# Bloch's deformable-ion coupling: how does $\nabla V$ turn into a single constant $C$?

**Question.** In the deformable-ion model of a metal, the lattice potential is carried along with the displacement field, so the perturbation contains $\nabla V$. The small-$q$ matrix element is nevertheless written with one energy,

$$|g|=\left(\frac{\hbar}{2NM\omega}\right)^{1/2}\frac23\,C\,|\mathbf q\cdot\mathbf e| ,\qquad C=\frac{\hbar^2}{2m}\int_{\rm cell}|\nabla u_{\mathbf k}|^2\,d^3r .$$

How does the Schrödinger equation remove $\nabla V$, where does the 2/3 come from, and which premises are needed? And how would I obtain $C$ from a room-temperature resistivity for a copper-like s band?

---

**Answer.** The gradient of $V$ is a commutator of the momentum with the Hamiltonian. Between Bloch states that differ by a small $\mathbf q$, this commutator reduces to a momentum covariance of the periodic part $u_{\mathbf k}$. Isotropy of that covariance gives the 2/3.

## Premises and conventions

1. An electron moves in a local periodic potential $V(\mathbf r)$. The crystal has volume $\mathcal V$ and $N$ cells, with one atom of mass $M$ in each. The Bloch states are $\psi_{\mathbf k}=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}(\mathbf r)$, with $\int_{\rm cell}|u_{\mathbf k}|^2d^3r=1$.
2. A displacement field $\boldsymbol\xi(\mathbf r)$ changes the potential by $\delta V=-\boldsymbol\xi(\mathbf r)\cdot\nabla V(\mathbf r)$.
3. The displacement field is
$$\boldsymbol\xi(\mathbf r)=\sum_{\mathbf q}A_{\mathbf q}\,\mathbf e_{\mathbf q}\,(a_{\mathbf q}+a^\dagger_{-\mathbf q})\,e^{i\mathbf q\cdot\mathbf r},\qquad A_{\mathbf q}=\left(\frac{\hbar}{2NM\omega_{\mathbf q}}\right)^{1/2},$$
with real unit vectors $\mathbf e_{\mathbf q}=\mathbf e_{-\mathbf q}$.
4. The band is non-degenerate and has $E_{\mathbf k}=\text{const}+\hbar^2k^2/2m$, with $m$ the free-electron mass.
5. The tensor $\int_{\rm cell}\partial_iu_{\mathbf k}^*\,\partial_ju_{\mathbf k}\,d^3r$ is isotropic. At $\mathbf k=0$ this follows from cubic symmetry: a non-degenerate $u_0$ changes only by a phase under each operation of the point group, so the tensor is invariant and must be a multiple of the unit tensor. At the Fermi surface it is a premise of the model.

Below, $\langle\cdot\rangle$ denotes an expectation value in $u_{\mathbf k}$ over one cell, and repeated Cartesian indices are summed.

## Step 1: reduce the matrix element to one cell

Let $g$ be the coefficient of $(a_{\mathbf q}+a^\dagger_{-\mathbf q})$ in $\langle\psi_{\mathbf k+\mathbf q}|\delta V|\psi_{\mathbf k}\rangle$. The factors $e^{-i(\mathbf k+\mathbf q)\cdot\mathbf r}$, $e^{i\mathbf q\cdot\mathbf r}$ and $e^{i\mathbf k\cdot\mathbf r}$ multiply to one. The remaining integrand is periodic, so the $N$ cells contribute equally and cancel the normalisation factor $1/N$:

$$g=-A_{\mathbf q}\,e_jI_j,\qquad I_j=\int_{\rm cell}u^*_{\mathbf k+\mathbf q}\,(\partial_jV)\,u_{\mathbf k}\,d^3r .$$

## Step 2: eliminate the gradient

The periodic part obeys $H_{\mathbf k}u_{\mathbf k}=E_{\mathbf k}u_{\mathbf k}$ with

$$H_{\mathbf k}=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m}+V .$$

The kinetic term commutes with $p_j$, and $[p_j,V]=-i\hbar\,\partial_jV$. Hence

$$\partial_jV=\frac{i}{\hbar}[p_j,H_{\mathbf k}] .$$

In $I_j$, the Hamiltonian standing on the right acts on $u_{\mathbf k}$ and gives $E_{\mathbf k}$. For the one standing on the left, expand the square in $H_{\mathbf k+\mathbf q}$:

$$H_{\mathbf k}=H_{\mathbf k+\mathbf q}-\frac{\hbar}{m}\mathbf q\cdot(\mathbf p+\hbar\mathbf k)-\frac{\hbar^2q^2}{2m}.$$

Since $H_{\mathbf k+\mathbf q}$ is Hermitian on periodic functions, it acts to the left and gives $E_{\mathbf k+\mathbf q}$. Therefore

$$I_j=\frac{i}{\hbar}\Big[\big(E_{\mathbf k}-E_{\mathbf k+\mathbf q}+\tfrac{\hbar^2q^2}{2m}\big)\langle u_{\mathbf k+\mathbf q}|p_j|u_{\mathbf k}\rangle+\frac{\hbar}{m}q_i\langle u_{\mathbf k+\mathbf q}|(p_i+\hbar k_i)p_j|u_{\mathbf k}\rangle\Big].$$

No expansion in $q$ has been made so far.

## Step 3: take the small-$q$ limit

Choose the phase of $u_{\mathbf k}$ continuous in $\mathbf k$. Both terms already carry a factor of order $q$, so to first order $u_{\mathbf k+\mathbf q}$ may be replaced by $u_{\mathbf k}$. The Hellmann–Feynman theorem gives

$$E_{\mathbf k+\mathbf q}-E_{\mathbf k}\to\frac{\hbar}{m}q_i\big(\langle p_i\rangle+\hbar k_i\big).$$

On insertion, the terms containing $\hbar k_i\langle p_j\rangle$ cancel:

$$I_j\to\frac{i}{m}\,q_i\big(\langle p_ip_j\rangle-\langle p_i\rangle\langle p_j\rangle\big).$$

The potential now enters through the momentum covariance of $u_{\mathbf k}$.

## Step 4: obtain the 2/3

The group velocity is $\mathbf v=(\langle\mathbf p\rangle+\hbar\mathbf k)/m$. Premise 4 gives $\mathbf v=\hbar\mathbf k/m$, so $\langle\mathbf p\rangle=0$ and the product of means vanishes.

Integrating by parts, with boundary terms that cancel by periodicity,

$$\langle p_ip_j\rangle=\hbar^2\int_{\rm cell}\partial_iu^*_{\mathbf k}\,\partial_ju_{\mathbf k}\,d^3r .$$

By premise 5 this is $\delta_{ij}$ times one third of its trace. The trace is $\langle p^2\rangle=2mC$, so

$$\langle p_ip_j\rangle=\frac{2m}{3}\,C\,\delta_{ij},\qquad I_j=\frac{2i}{3}\,C\,q_j ,$$

$$\boxed{\,g=-\frac{2i}{3}\,C\left(\frac{\hbar}{2NM\omega_{\mathbf q}}\right)^{1/2}\mathbf q\cdot\mathbf e_{\mathbf q}\,}$$

The modulus is the formula in the question. The 2/3 is a factor 2 from $\hbar^2/m=2\,(\hbar^2/2m)$ times a factor 1/3 from isotropy. The constant $C=\langle p^2\rangle/2m$ is the kinetic energy of the periodic part alone. It vanishes for a plane wave, where $u_{\mathbf k}$ is constant. To this order, a mode with $\mathbf e_{\mathbf q}\perp\mathbf q$ does not couple.

## Step 5: connect $C$ to a resistivity

The transport model adds these premises:

- The linear-in-$q$ matrix element is used for all $q$ up to the Debye radius $q_D$, and umklapp processes are left out.
- The longitudinal branch has $\mathbf e_{\mathbf q}\parallel\mathbf q$ and $\omega=sq$.
- The phonons stay in equilibrium at temperature $T$.
- The electrons have the displaced Fermi distribution $F_{\mathbf k}=f(E_{\mathbf k}-\hbar\mathbf k\cdot\mathbf w)$, with a small drift velocity $\mathbf w$.
- Both $k_BT$ and $\hbar\omega$ are small compared with the Fermi energy.
- There is one s electron per atom, with density $n=N/\mathcal V$.

**Net emission.** An electron going from $\mathbf k+\mathbf q$ to $\mathbf k$ emits a phonon $\mathbf q$, and the reverse process absorbs it. Write $F=F_{\mathbf k}$, $F'=F_{\mathbf k+\mathbf q}$ and $n_B(\varepsilon)=1/(e^{\varepsilon/k_BT}-1)$. Energy conservation makes the arguments of $F'$ and $F$ differ by $\hbar\omega-\hbar\mathbf q\cdot\mathbf w$. With $\tilde n=n_B(\hbar\omega-\hbar\mathbf q\cdot\mathbf w)$, Fermi functions satisfy

$$F'(1-F)=(F-F')\,\tilde n,\qquad F(1-F')=(F-F')(\tilde n+1).$$

With $n_B$ taken at $\hbar\omega$, emission minus absorption is then

$$F'(1-F)(n_B+1)-F(1-F')\,n_B=(F-F')(\tilde n-n_B)\approx(F-F')\,(-n_B')\,\hbar\,\mathbf q\cdot\mathbf w ,$$

to first order in $\mathbf w$, where $n_B'=dn_B/d\varepsilon$. In the prefactor, $F-F'$ may be taken at $\mathbf w=0$.

**Electron sum.** Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The energy condition fixes

$$\mu=\frac{m\omega}{\hbar kq}-\frac{q}{2k}.$$

One electron per atom gives $k_F=(3\pi^2n)^{1/3}$ and $q_D=(6\pi^2n)^{1/3}$, so $q_D=2^{1/3}k_F<2k_F$. With $ms<\hbar k_F$, the solution has $|\mu|<1$ at the Fermi surface. The angular integral of the delta function is $m/(\hbar^2kq)$. Using $k\,dk=(m/\hbar^2)\,dE$ and $\int[f(E)-f(E+\hbar\omega)]\,dE=\hbar\omega$,

$$2\sum_{\mathbf k}(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\delta(E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega)=\frac{\mathcal V m^2\omega}{2\pi^2\hbar^3q},$$

where the leading 2 counts spin.

**Emission rate per mode.** Fermi's golden rule supplies the factor $(2\pi/\hbar)|g|^2$. With mass density $D=NM/\mathcal V$ and $|g|^2\omega=2\hbar C^2q^2/(9NM)$, the net rate is

$$\Gamma_{\mathbf q}=\frac{2m^2C^2}{9\pi\hbar^2D}\,q\,(-n_B')\,\mathbf q\cdot\mathbf w .$$

**Force balance.** The electrons lose momentum at the rate $\mathbf P=\sum_{\mathbf q}\hbar\mathbf q\,\Gamma_{\mathbf q}$. The angular average of $q_iq_j$ is $q^2\delta_{ij}/3$, so

$$\frac{P}{\mathcal V w}=\frac{\hbar}{6\pi^2}\,\frac{2m^2C^2}{9\pi\hbar^2D}\int_0^{q_D}q^5(-n_B')\,dq .$$

In a steady state the field force $-en\mathcal V\boldsymbol{\mathcal E}$ equals $\mathbf P$, and the current density is $-en\mathbf w$. Their ratio gives the resistivity $\rho=P/(\mathcal V w\,n^2e^2)$.

Set $x=\hbar sq/k_BT$ and $X=\hbar sq_D/k_BT$. Then $-n_B'=1/[4k_BT\sinh^2(x/2)]$. Inserting $q_D^6=(6\pi^2n)^2$ cancels $n^2$:

$$\rho=\frac{4\pi m^2C^2}{3\hbar De^2k_BT}\,\frac{J(X)}{X^6},\qquad J(X)=\int_0^X\frac{x^5\,dx}{4\sinh^2(x/2)} .$$

Solving for the interaction constant,

$$C=\left[\frac{3\hbar De^2k_BT\,X^6\rho}{4\pi m^2J(X)}\right]^{1/2}.$$

## Numerical illustration: a copper-like s band

For a longitudinal plane wave along the unit vector $\hat{\mathbf n}$, the cubic elastic energy gives the modulus

$$c(\hat{\mathbf n})=C_{11}\sum_i\hat n_i^4+2(C_{12}+2C_{44})\sum_{i<j}\hat n_i^2\hat n_j^2 .$$

The two sums have directional averages 3/5 and 1/5. The model uses the averaged modulus

$$c_L=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad s=\sqrt{c_L/D}.$$

The compiled room-temperature values for fcc Cu listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $c_L=$ 210 GPa.

The atomic mass is 63.5 amu and the temperature is 300 K. Two parameters are assumed: a cubic lattice parameter $a=$ 3.6 Å and a resistivity $\rho=$ 20 nΩ m. The fcc cell holds four atoms, so $n=4/a^3$ and $D=4M/a^3$.

| Quantity | Model value |
|---|---|
| Mass density $D$ | 9040 kg/m³ |
| Longitudinal speed $s$ | 4820 m/s |
| Debye radius $q_D$ | 17.2 nm⁻¹ |
| $X$ | 2.11 |
| $J(X)$ | 3.90 |
| Interaction constant $C$ | **22.6 eV** |
| Coupling energy $2C/3$ | 15.1 eV |

For a longitudinal phonon with $q=$ 1 nm⁻¹, the boxed formula then gives

$$\sqrt N\,|g|=\frac23\,C\,q\left(\frac{\hbar}{2Msq}\right)^{1/2}=\text{154 meV}.$$

Because $\rho$ and $a$ are assumed, $C$ and $g$ are values of this copper-like model. Within it, $C$ absorbs the whole resistivity into longitudinal normal scattering.

Resistivity $\rho$ is plotted against temperature for fixed $C=$ 22.6 eV, with $a$ and the elastic constants also held at the values above, once with the full $J(X)$ and once with its small-$X$ form $X^4/4$. The full curve lies below the straight line and approaches it as the temperature rises. At 300 K the straight line gives 25.4 nΩ m instead of 20 nΩ m, so the full integral is still needed to extract $C$ at room temperature.

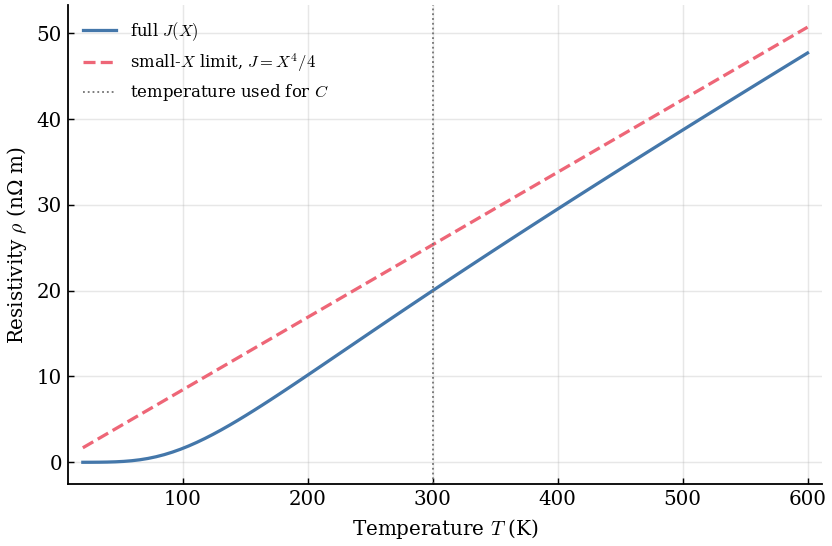

